Appendix: Silicon carbide consumed and volume gained per unit thickness of thermal oxide

Conventions. X is the thickness of the oxide, measured normal to the wall. d is the depth of silicon carbide consumed, and u is the displacement of the outer surface away from the crystal. Both d and u are positive and are measured from the original bare surface, in a frame fixed to the unreacted crystal. N_SiC and N_ox are the numbers of formula units SiC and SiO₂ per volume, and η = N_ox/N_SiC. The oxide is a dense film of uniform composition SiO₂, all silicon of the consumed crystal stays in it, and all carbon leaves as gas. These premises hold throughout unless a problem changes one of them by name.

Numerical values belong to a model system with an assumed crystal density of 3.2 g/cm³ and an assumed oxide density of 2.2 g/cm³.

Problem 1. The atom balance

Let a fraction y of the carbon leave as CO₂ and the rest as CO, with 0 ≤ y ≤ 1. Balance the reaction for one formula unit of SiC. Which of its coefficients fixes the consumed depth for a given amount of oxide?

Solution. One unit of SiC supplies one silicon atom and one carbon atom. The silicon atom gives one SiO₂. The carbon atom gives (1 − y) CO and y CO₂. The products therefore contain

2 + (1 − y) + 2y = 3 + y

oxygen atoms, which come from (3 + y)/2 molecules of O₂:

SiC + [(3 + y)/2] O₂ → SiO₂ + (1 − y) CO + y CO₂.

For y = 0 this is SiC + 3/2 O₂ → SiO₂ + CO, and for y = 1 it is SiC + 2 O₂ → SiO₂ + CO₂.

The amount of crystal consumed per amount of oxide is the ratio of the coefficients of SiC and SiO₂. This ratio is 1 for every y. The carbon product changes the demand for oxygen, but it does not change the number of SiC units consumed per SiO₂ unit formed.

Problem 2. Formula units per volume

Express N_SiC, N_ox and η through mass densities and atomic masses. Evaluate them for the model system with m_Si = 28.085 amu, m_C = 12.011 amu and m_O = 15.999 amu.

Solution. A volume V of a compound with mass density ρ has the mass ρV. Division by the mass m of one formula unit gives the number of units, so N = ρ/m. The two unit masses are

m_SiC = m_Si + m_C = 40.096 amu,
m_ox = m_Si + 2m_O = 60.083 amu.

The densities of formula units follow:

N_SiC = ρ_SiC/m_SiC = 4.81 × 10²² cm⁻³,
N_ox = ρ_ox/m_ox = 2.21 × 10²² cm⁻³.

Their ratio is

η = (ρ_ox/ρ_SiC)(m_SiC/m_ox) = 0.459.

The ratio of mass densities alone would be 0.688. The factor m_SiC/m_ox converts it to a ratio of silicon contents, because a unit of oxide is heavier than a unit of carbide.

Problem 3. Consumed depth and displacement on a flat wall

A flat wall of area S grows an oxide of thickness X. Its lateral dimensions stay fixed, so the volume change appears entirely as motion normal to the wall.

(a) Find d and u.
(b) Find the volume of oxide per volume of consumed crystal, and the volume gained per area and per unit oxide thickness.
(c) Suppose that a fraction f of the silicon from the consumed crystal leaves with the gas, with 0 ≤ f < 1. How does d change at the same X?

Solution. (a) The consumed crystal has the volume S d and held N_SiC S d silicon atoms. The oxide has the volume S X and holds N_ox S X silicon atoms. All silicon is kept, so the two numbers are equal:

N_SiC d = N_ox X, hence d = ηX.

The oxide reaches from the depth d below the original surface to the height u above it. Its thickness is X = d + u, which gives

u = (1 − η)X.

In the model system the consumed depth is 0.459 X and the outer surface rises by 0.541 X.

(b) The volume ratio of oxide to consumed crystal is

S X/(S d) = 1/η = 2.18.

The gained volume is S X − S d = S u. Per area and per unit oxide thickness it is u/X = 1 − η. Per volume of consumed crystal it is u/d = 1/η − 1 = 1.18. The two measures have different denominators: the first refers to the oxide, the second to the lost carbide.

(c) The fraction 1 − f of the silicon now enters the oxide, so (1 − f)N_SiC d = N_ox X and

d = ηX/(1 − f).

The same oxide then costs more crystal. The displacement becomes u = X[1 − η/(1 − f)], which is smaller than before. For f = 0 the result of part (a) returns.

Problem 4. The same balance by weight

The flat wall of Problem 3 is weighed bare, then with its oxide, and again after the oxide has been stripped without loss of crystal.

(a) Find the mass gained per area on oxidation, g, and the net mass lost per area after the strip, l.
(b) Show that g yields d without knowledge of X or of the oxide density.
(c) Evaluate g and l for X = 100 nm in the model system.

Solution. (a) Per area, N_ox X units of SiC have become as many units of SiO₂. The gain is

g = N_ox X (m_ox − m_SiC) = N_ox X (2m_O − m_C).

The gas balance gives the same value. For each unit the wall takes up (3 + y) oxygen atoms. It releases one carbon atom and (1 − y) + 2y = 1 + y oxygen atoms. The net gain is 2m_O − m_C, whatever y is.

After the strip, the consumed crystal is missing:

l = ρ_SiC d = N_SiC m_SiC d = N_ox X m_SiC.

(b) Division of the two results removes N_ox X:

g/l = (m_ox − m_SiC)/m_SiC = 0.498.

With l = ρ_SiC d this becomes

d = (g/ρ_SiC) m_SiC/(m_ox − m_SiC).

The density of the crystal and the atomic masses are sufficient. The oxide density enters when d is to be obtained from a thickness X, as in Problem 3.

(c) The oxidation adds g = 0.0732 g/m², and the stripped wall is lighter than the original one by l = 0.147 g/m². The strip itself removes g + l = ρ_ox X = 0.220 g/m². The number of carbon atoms that leave through the oxide surface is N_ox X = 2.21 × 10¹⁷ cm⁻².

Problem 5. Growth law for the receding crystal

The oxide on a flat, initially bare wall follows the linear-parabolic law X² + AX = Bt with constant A and B.

(a) Find the velocities of the crystal interface and of the outer surface.
(b) Find the law obeyed by d(t).
(c) The total oxide thickness X is grown in n equal cycles. After each cycle the oxide is stripped without loss of crystal, and the next cycle starts from a bare wall with the same A and B. Compare the consumed depth and the total oxidation time with those of a single oxidation.
(d) Evaluate the results for X = 100 nm with assumed constants A = 50 nm and B = 1.5 nm²/s.

Solution. (a) The time derivative of the growth law is (2X + A) dX/dt = B. Since η is constant, the results of Problem 3 can be differentiated too:

dd/dt = η dX/dt = ηB/(2X + A), directed into the crystal,
du/dt = (1 − η) dX/dt = (1 − η)B/(2X + A), directed away from it.

The relative velocity of the two surfaces is the sum, dX/dt. The oxide already formed keeps its thickness, so every part of it moves outward with du/dt while new oxide is added beneath it.

(b) Insert X = d/η into the growth law and multiply by η²:

d² + ηA d = η²B t.

The recession of the crystal is again linear-parabolic. Its constants are A_d = ηA and B_d = η²B. The parabolic constant carries the square of η, because it has the dimension of a length squared per time. The initial slope is B_d/A_d = ηB/A, with a single factor η.

(c) Each cycle grows X/n and consumes ηX/n. The n cycles together consume ηX, the same depth as one oxidation of thickness X. The time of one cycle is [(X/n)² + AX/n]/B. The total is

t_n = (X²/n + AX)/B.

The parabolic part is divided by n and the linear part is unchanged. For n > 1 the total oxidation time is therefore shorter than t₁. For growing n it tends to AX/B.

(d) The recession constants are A_d = 22.9 nm and B_d = 0.316 nm²/s. A single oxidation takes t₁ = 10000 s, and two cycles of half the thickness take t₂ = 6670 s. Both consume the same depth of crystal.

Problem 6. Curved walls

The rule d = ηX was derived for a flat wall. Consider now two walls of circular cross-section and original radius R: a hole in the crystal, which is a concave wall, and a pillar of crystal, which is a convex wall. The oxide grows with the same thickness X all around. The length along the axis is fixed, the oxide keeps its density, and 0 < η < 1.

(a) Find d for the hole, as long as the hole is open.
(b) Find d for the pillar, as long as a crystalline core remains.
(c) At what oxide thickness does the hole close? Compare it with a slot between two flat walls at the distance 2R.
(d) Evaluate d for R = 500 nm and X = 100 nm in the model system.

Solution. (a) Let b = R + d be the radius of the interface. The oxide fills the ring between b − X and b, and the consumed crystal filled the ring between R and b. Silicon balance per length, divided by πN_SiC, reads

b² − R² = η[b² − (b − X)²] = η(2bX − X²).

This is a quadratic equation for b:

b² − 2ηX b + ηX² − R² = 0,
b = ηX ± √[R² − η(1 − η)X²].

At X = 0 the radius must be b = R, which selects the plus sign. With the abbreviation

δ = R − √[R² − η(1 − η)X²]

the consumed depth is d = ηX − δ. Since δ > 0 for X > 0, the hole loses less depth than a flat wall with the same oxide thickness.

(b) For the pillar the interface lies at b = R − d, and the oxide fills the ring between b and b + X. The balance is

R² − b² = η[(b + X)² − b²] = η(2bX + X²),

and its positive solution is b = −ηX + √[R² − η(1 − η)X²]. Hence

d = ηX + δ

with the same δ. The pillar loses more depth than a flat wall.

The abbreviation can be rewritten as δ = η(1 − η)X²/{R + √[R² − η(1 − η)X²]}. For X/R → 0 the denominator tends to 2R, so δ approaches η(1 − η)X²/(2R). Relative to ηX it then vanishes as (1 − η)X/(2R), and both curved walls approach the flat result.

(c) The hole closes when the outer surface reaches the axis, so that b = X. The balance becomes X² − R² = ηX², which gives

X_hole = R/√(1 − η).

Up to this thickness η(1 − η)X² ≤ ηR² < R², so the square root in part (a) stays real and positive. For the pillar, the core vanishes at b = 0, where X = R/√η. Up to there η(1 − η)X² ≤ (1 − η)R² < R², and the root is real as well.

In the slot each outer surface advances by (1 − η)X and meets the other one after the distance R. This gives X_slot = R/(1 − η). Because 0 < 1 − η < 1, its square root is larger than 1 − η itself, and X_hole < X_slot. The hole closes at a thinner oxide than the slot of equal width.

(d) The curvature term is δ = 2.49 nm. The hole loses d = 43.4 nm, the flat wall ηX = 45.9 nm, and the pillar d = 48.4 nm. The closing thicknesses are X_hole = 680 nm and X_slot = 924 nm.

Compared with a flat wall under the same oxide, the pillar loses more crystal and the hole less, by the same amount δ. The figure shows the consumed depth d against X in the model system, with R = 500 nm held fixed and X running almost to the closure of the hole. The three curves nearly coincide for thin oxides and spread apart as X grows.

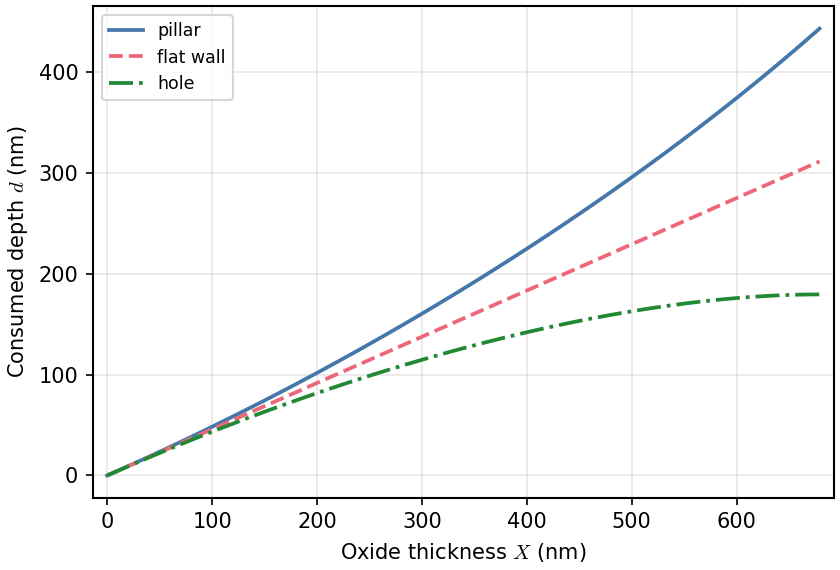

Problem 7. Sacrificial oxide on a trench sidewall

A long trench in silicon carbide has flat, parallel sidewalls at the distance W₀ = 1000 nm. The crystal ridge between it and the next, identical trench has the width M₀ = 1500 nm. A sacrificial oxide of X = 100 nm is grown on every sidewall and then stripped without loss of crystal. The crystal next to each sidewall is taken to be damaged by the etch to a depth D = 40 nm. Corners are left out of the calculation.

(a) Find the consumed depth and the displacement of the outer surface on one sidewall.
(b) Find the open width of the trench before and after the strip, and the final width of the ridge.
(c) Is the damaged layer removed? What oxide thickness would just suffice?
(d) How does the consumed depth change if the oxide has an assumed density of 2.3 g/cm³ instead?
(e) The top of the ridge and the floor of the trench carry oxides of thickness X_top and X_floor. How does the trench depth change after the strip?

Solution. (a) The sidewall is flat, so Problem 3 applies:

d = ηX = 45.9 nm,
u = (1 − η)X = 54.1 nm.

(b) Both sidewalls of a trench oxidise. Before the strip their outer surfaces have moved towards each other, and the open width is

W_open = W₀ − 2(1 − η)X = 891.8 nm.

The strip removes the thickness X on each side and exposes the receded crystal:

W_final = W_open + 2X = W₀ + 2ηX = 1091.8 nm.

The trench is thus narrower than W₀ while the oxide is in place and wider than W₀ once it is gone. The ridge loses d on each of its two sides:

M_final = M₀ − 2ηX = 1408.2 nm.

The sum W_final + M_final equals W₀ + M₀, so the spacing of the trenches is preserved.

(c) The consumed depth d exceeds D, so the whole damaged layer has gone into the oxide and leaves with it. The thickness that just suffices follows from ηX = D:

X_min = D/η = 87.2 nm.

An oxide as thick as the damaged layer would not suffice, since it would consume ηD = 18.4 nm.

(d) At fixed X and fixed crystal density, d is proportional to ρ_ox. The denser oxide holds more silicon in the same thickness and consumes

d = 48.0 nm.

The outer surface rises by correspondingly less, because d + u = X is unchanged.

(e) The ratio η contains the densities of crystal and oxide and no property of the exposed face. With the same two densities on all faces, the top recedes by ηX_top and the floor by ηX_floor. The trench depth therefore increases by

η(X_floor − X_top).

Equal thicknesses on top and floor leave the depth unchanged, while the sidewalls still widen the trench by 2ηX. For the 100 nm sidewall oxide of the model system this widening is 91.8 nm.